\section{Relaxation time of a single-step association equilibrium}

\subsection{Statement}

Let A and B be distinct species that associate reversibly to C,
\begin{equation}
\mathrm{A}+\mathrm{B}\;\rightleftharpoons\;\mathrm{C},
\label{eq:reaction}
\end{equation}
with association constant $k_1$ and dissociation constant $k_{-1}$. Brackets denote concentrations, and the subscript e marks the equilibrium that belongs to the conditions after a perturbation. The displacement from that equilibrium is
\begin{equation}
x(t)=[\mathrm{A}]-[\mathrm{A}]_e .
\label{eq:xdef}
\end{equation}
If the initial displacement $x_0=x(0)$ is small in the sense $|x_0|\ll[\mathrm{A}]_e+[\mathrm{B}]_e+k_{-1}/k_1$, then
\begin{equation}
x(t)\simeq x_0\,e^{-t/\tau},\qquad
\frac{1}{\tau}=k_1\left([\mathrm{A}]_e+[\mathrm{B}]_e\right)+k_{-1}.
\label{eq:main}
\end{equation}

Let $K=k_1/k_{-1}$ be the equilibrium constant in terms of concentrations; it has the dimension of an inverse concentration. Let $n_A$ and $n_B$ be the total concentrations of A and B, free and bound. If $K$, $n_A$ and $n_B$ are known, one relaxation time gives both rate constants:
\begin{equation}
k_1=\frac{1}{\tau Q},\qquad k_{-1}=\frac{1}{\tau K Q},
\label{eq:constants}
\end{equation}
where
\begin{equation}
Q=[\mathrm{A}]_e+[\mathrm{B}]_e+\frac1K
=\sqrt{(n_A-n_B)^2+\frac{2(n_A+n_B)}{K}+\frac{1}{K^2}} .
\label{eq:Q}
\end{equation}

\subsection{Premises and conventions}

\begin{enumerate}
\item The system is spatially uniform, its volume is constant, and it exchanges no A, B or C with its surroundings. Reaction (\ref{eq:reaction}) is the one process that changes their concentrations.
\item The reaction is a single step with mass-action kinetics. The net rate of formation of C per unit volume is
\begin{equation}
\frac{d[\mathrm{C}]}{dt}=k_1[\mathrm{A}][\mathrm{B}]-k_{-1}[\mathrm{C}].
\label{eq:rate}
\end{equation}
\item The perturbation, for instance a step in temperature, is complete at $t=0$. From then on $k_1$ and $k_{-1}$ are positive constants, and $K$ is their ratio under these final conditions.
\item The totals $n_A$ and $n_B$ are positive, and no initial concentration is negative.
\end{enumerate}

\subsection{Proof}

\paragraph{Step 1: one variable describes the displacement.}
Each event of association removes one A and one B and creates one C; dissociation does the reverse. Hence
\begin{equation}
[\mathrm{A}]+[\mathrm{C}]=n_A,\qquad [\mathrm{B}]+[\mathrm{C}]=n_B
\label{eq:balance}
\end{equation}
hold at all times, and they hold at equilibrium with the same totals. Subtracting the equilibrium form from the form at time $t$ gives
\begin{equation}
[\mathrm{A}]=[\mathrm{A}]_e+x,\qquad
[\mathrm{B}]=[\mathrm{B}]_e+x,\qquad
[\mathrm{C}]=[\mathrm{C}]_e-x .
\label{eq:shift}
\end{equation}

\paragraph{Step 2: the equilibrium exists and is unique.}
At equilibrium the rate (\ref{eq:rate}) vanishes, so that
\begin{equation}
k_1[\mathrm{A}]_e[\mathrm{B}]_e=k_{-1}[\mathrm{C}]_e .
\label{eq:eq}
\end{equation}
With the balances (\ref{eq:balance}) and $c=[\mathrm{C}]_e$ this is the condition $f(c)=0$ for
\begin{equation}
f(c)=K(n_A-c)(n_B-c)-c,\qquad 0\le c\le \min(n_A,n_B).
\label{eq:f}
\end{equation}
At the lower end $f=Kn_An_B>0$. At the upper end the product vanishes and $f=-\min(n_A,n_B)<0$. The derivative $f'(c)=-K(n_A-c)-K(n_B-c)-1$ is negative throughout the interval. The continuous function $f$ therefore has one zero there, strictly between the ends, and all three equilibrium concentrations are positive.

\paragraph{Step 3: the equation of motion.}
Because $[\mathrm{C}]=[\mathrm{C}]_e-x$, the derivative of $x$ is minus the rate (\ref{eq:rate}). Inserting (\ref{eq:shift}) and expanding the product gives
\begin{align}
\frac{dx}{dt}
&=-k_1\left([\mathrm{A}]_e+x\right)\left([\mathrm{B}]_e+x\right)
+k_{-1}\left([\mathrm{C}]_e-x\right)\nonumber\\
&=-k_1[\mathrm{A}]_e[\mathrm{B}]_e+k_{-1}[\mathrm{C}]_e
-\left\{k_1\left([\mathrm{A}]_e+[\mathrm{B}]_e\right)+k_{-1}\right\}x-k_1x^2 .
\label{eq:expand}
\end{align}
The first two terms cancel by (\ref{eq:eq}). With $\tau$ defined by (\ref{eq:main}), what remains is
\begin{equation}
\frac{dx}{dt}=-\frac{x}{\tau}-k_1x^2 .
\label{eq:motion}
\end{equation}
Dropping the quadratic term leaves $dx/dt=-x/\tau$, whose solution is the exponential in (\ref{eq:main}). The next two steps solve the full equation and bound the error of this truncation.

\paragraph{Step 4: solution with the quadratic term.}
For $x_0=0$ the solution is $x=0$. Let $x_0\neq0$. The right side of (\ref{eq:motion}) is a polynomial in $x$, so solutions are unique, and a solution that starts away from zero cannot reach the constant solution $x=0$ in finite time. Division by $x$ is therefore allowed. For $u=1/x$,
\begin{equation}
\frac{du}{dt}=-\frac{1}{x^2}\frac{dx}{dt}=\frac{u}{\tau}+k_1 .
\label{eq:u}
\end{equation}
This equation is linear, and its solution is
\begin{equation}
u+k_1\tau=\left(\frac{1}{x_0}+k_1\tau\right)e^{t/\tau}.
\label{eq:usol}
\end{equation}
Solving for $x=1/u$ yields
\begin{equation}
x(t)=\frac{x_0\,e^{-t/\tau}}{1+\beta\left(1-e^{-t/\tau}\right)},\qquad
\beta=k_1\tau x_0=\frac{x_0}{Q}.
\label{eq:full}
\end{equation}
The last equality follows from $1/\tau=k_1\left([\mathrm{A}]_e+[\mathrm{B}]_e+1/K\right)=k_1Q$, which is (\ref{eq:main}) with $k_{-1}=k_1/K$.

The denominator in (\ref{eq:full}) stays positive. Since the initial concentrations of A and B are not negative,
\begin{equation}
x_0\ge-\min\left([\mathrm{A}]_e,[\mathrm{B}]_e\right)\ge-\tfrac12\left([\mathrm{A}]_e+[\mathrm{B}]_e\right)>-\tfrac12Q ,
\label{eq:lower}
\end{equation}
so $\beta>-\tfrac12$. As $0\le1-e^{-t/\tau}<1$, the denominator exceeds $\tfrac12$ for every $t\ge0$.

\paragraph{Step 5: meaning of a small displacement.}
Divide the exponential $x_0e^{-t/\tau}$ by the full solution (\ref{eq:full}). The quotient is the denominator, hence
\begin{equation}
\left|\frac{x_0e^{-t/\tau}}{x(t)}-1\right|
=|\beta|\left(1-e^{-t/\tau}\right)<|\beta| .
\label{eq:bound}
\end{equation}
The condition $|x_0|\ll Q$ thus makes the relative error of the exponential small at all times, which proves (\ref{eq:main}).

The local decay rate follows from (\ref{eq:motion}) on division by $-x$:
\begin{equation}
-\frac{d\ln|x|}{dt}=\frac1\tau+k_1x=\frac1\tau\left(1+\frac{x}{Q}\right).
\label{eq:slope}
\end{equation}
By (\ref{eq:lower}) this rate is positive at $t=0$. It remains positive because $x$ keeps its sign: for $x>0$ both terms are positive, and for $x<0$ the displacement rises from $x_0>-Q/2$ towards zero. Hence $|x|$ decreases, and the magnitude of a slope read from a plot of $\ln|x|$ against $t$ differs from $1/\tau$ by a relative amount of at most $|\beta|$. As $x\to0$ the magnitude of the slope tends to $1/\tau$ for every permitted $x_0\neq0$.

All four curves become parallel at late times, although they start with different slopes. They show $x/x_0$ from (\ref{eq:full}) on a logarithmic scale against $t/\tau$, each at a fixed $\beta$, together with the exponential that is the limit $\beta\to0$. A positive $\beta$ makes the early decay steeper than the exponential and a negative one makes it flatter, which leaves a constant vertical offset once the slopes agree.

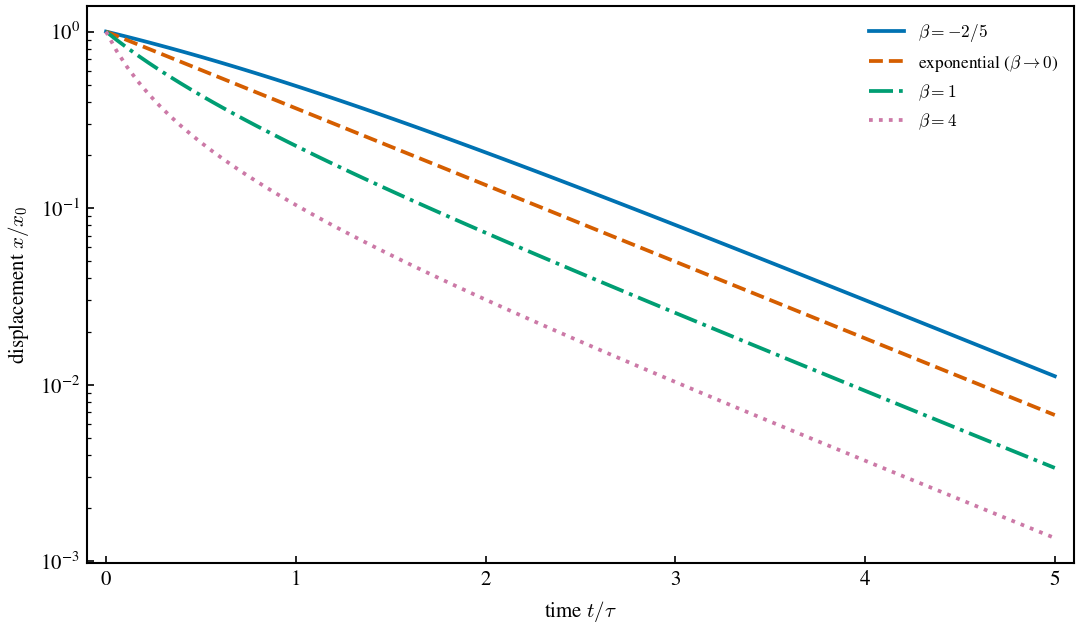

\paragraph{Step 6: equilibrium concentrations from the totals.}
Write $S=[\mathrm{A}]_e+[\mathrm{B}]_e$. The balances (\ref{eq:balance}) give
\begin{equation}
[\mathrm{A}]_e-[\mathrm{B}]_e=n_A-n_B,\qquad S+2[\mathrm{C}]_e=n_A+n_B .
\label{eq:sumdiff}
\end{equation}
From (\ref{eq:eq}) and the identity $4ab=(a+b)^2-(a-b)^2$,
\begin{equation}
[\mathrm{C}]_e=K[\mathrm{A}]_e[\mathrm{B}]_e=\frac K4\left\{S^2-(n_A-n_B)^2\right\}.
\label{eq:Ce}
\end{equation}
Insert this into the second relation of (\ref{eq:sumdiff}), multiply by $2/K$ and add $1/K^2$ on both sides:
\begin{equation}
\left(S+\frac1K\right)^2=(n_A-n_B)^2+\frac{2(n_A+n_B)}{K}+\frac1{K^2}.
\label{eq:square}
\end{equation}
Since $S+1/K$ is positive, it equals the positive root, which is (\ref{eq:Q}).

\paragraph{Step 7: both rate constants.}
Step 4 gave $1/\tau=k_1Q$. Solving for $k_1$ and using $k_{-1}=k_1/K$ yields (\ref{eq:constants}), which completes the proof. \hfill$\square$

\subsection{Consequences}

\paragraph{Role of the equilibrium constant.}
For given $\tau$, $n_A$ and $n_B$, every positive $K$ inserted into (\ref{eq:constants}) produces a pair of rate constants that reproduces $\tau$. A single relaxation time without $K$ therefore does not determine them. If $K$ is unknown, squaring $1/\tau=k_1Q$ gives
\begin{equation}
\frac1{\tau^2}=k_1^2(n_A-n_B)^2+2k_1k_{-1}(n_A+n_B)+k_{-1}^2 .
\label{eq:series}
\end{equation}
For equal totals the first term vanishes, and $1/\tau^2$ is a straight line in $n_A+n_B$ with intercept $k_{-1}^2$ and slope $2k_1k_{-1}$. Two relaxation times at different totals, under the same final conditions, then fix both constants.

\paragraph{Sensitivity to the equilibrium constant.}
At fixed $\tau$, $n_A$ and $n_B$, equation (\ref{eq:constants}) gives $\ln k_1=-\ln\tau-\tfrac12\ln Q^2$. Differentiating $Q^2$ from (\ref{eq:Q}) leads to
\begin{equation}
\frac{\partial\ln k_1}{\partial\ln K}=\theta,\qquad
\frac{\partial\ln k_{-1}}{\partial\ln K}=\theta-1,\qquad
\theta=\frac{(n_A+n_B)/K+1/K^2}{Q^2}.
\label{eq:theta}
\end{equation}
The denominator exceeds the numerator by $(n_A-n_B)^2+(n_A+n_B)/K>0$, so $0<\theta<1$. An overestimated $K$ raises the inferred $k_1$ and lowers the inferred $k_{-1}$.

\paragraph{Observed signal.}
Let a signal be linear in the concentrations, with coefficients $g_A$, $g_B$ and $g_C$. By (\ref{eq:shift}) its distance from the equilibrium value is $(g_A+g_B-g_C)x$. If this combination of coefficients is not zero, the signal relaxes with the same $\tau$.

\subsection{Numerical illustration: defect pairing in a doped semiconductor}

Consider a model semiconductor in which A is a mobile, positively charged interstitial donor, B an immobile, negatively charged substitutional acceptor, and C their neutral pair. The charge states are fixed, and the premises above are taken to hold. The totals are $n_A=$ 2 × 10¹⁵ cm$^{-3}$ and $n_B=$ 6 × 10¹⁵ cm$^{-3}$. After a temperature step the equilibrium constant has the assumed value $K=$ 5 × 10⁻¹⁶ cm$^3$. The free donor concentration starts 5 × 10¹³ cm$^{-3}$ above its new equilibrium value, and the given relaxation time is $\tau=$ 60 s.

Equation (\ref{eq:Q}) gives $Q=$ 7.21 × 10¹⁵ cm$^{-3}$. Subtracting $1/K$ leaves $S=$ 5.21 × 10¹⁵ cm$^{-3}$, and (\ref{eq:sumdiff}) separates this sum into the equilibrium concentrations:

\begin{center}
\begin{tabular}{ll}
\hline
Species & Equilibrium concentration (cm$^{-3}$)\\
\hline
free donor A & 6.06 × 10¹⁴\\
free acceptor B & 4.61 × 10¹⁵\\
pair C & 1.39 × 10¹⁵\\
\hline
\end{tabular}
\end{center}

The rate constants follow from (\ref{eq:constants}): $k_1=$ 2.31 × 10⁻¹⁸ cm$^3$ s$^{-1}$ and $k_{-1}=$ 0.00462 s$^{-1}$. In the relaxation rate (\ref{eq:main}), association contributes $k_1S=$ 0.0120 s$^{-1}$. Together with $k_{-1}$ this gives 0.0167 s$^{-1}$, which is $1/\tau$.

The displacement parameter is $\beta=$ 0.693 \%. By (\ref{eq:bound}) this bounds the relative error of the exponential. At $t=\tau$ the exponential gives $x=$ 1.839 × 10¹³ cm$^{-3}$, and the full solution (\ref{eq:full}) gives 1.831 × 10¹³ cm$^{-3}$.

The sensitivity is $\theta=$ 0.385. To first order, a relative change $\delta$ in the assumed $K$ changes the inferred $k_1$ by the relative amount 0.385 $\delta$ and $k_{-1}$ by −0.615 $\delta$. Both rate constants rest on the assumed $K$ and are properties of this model.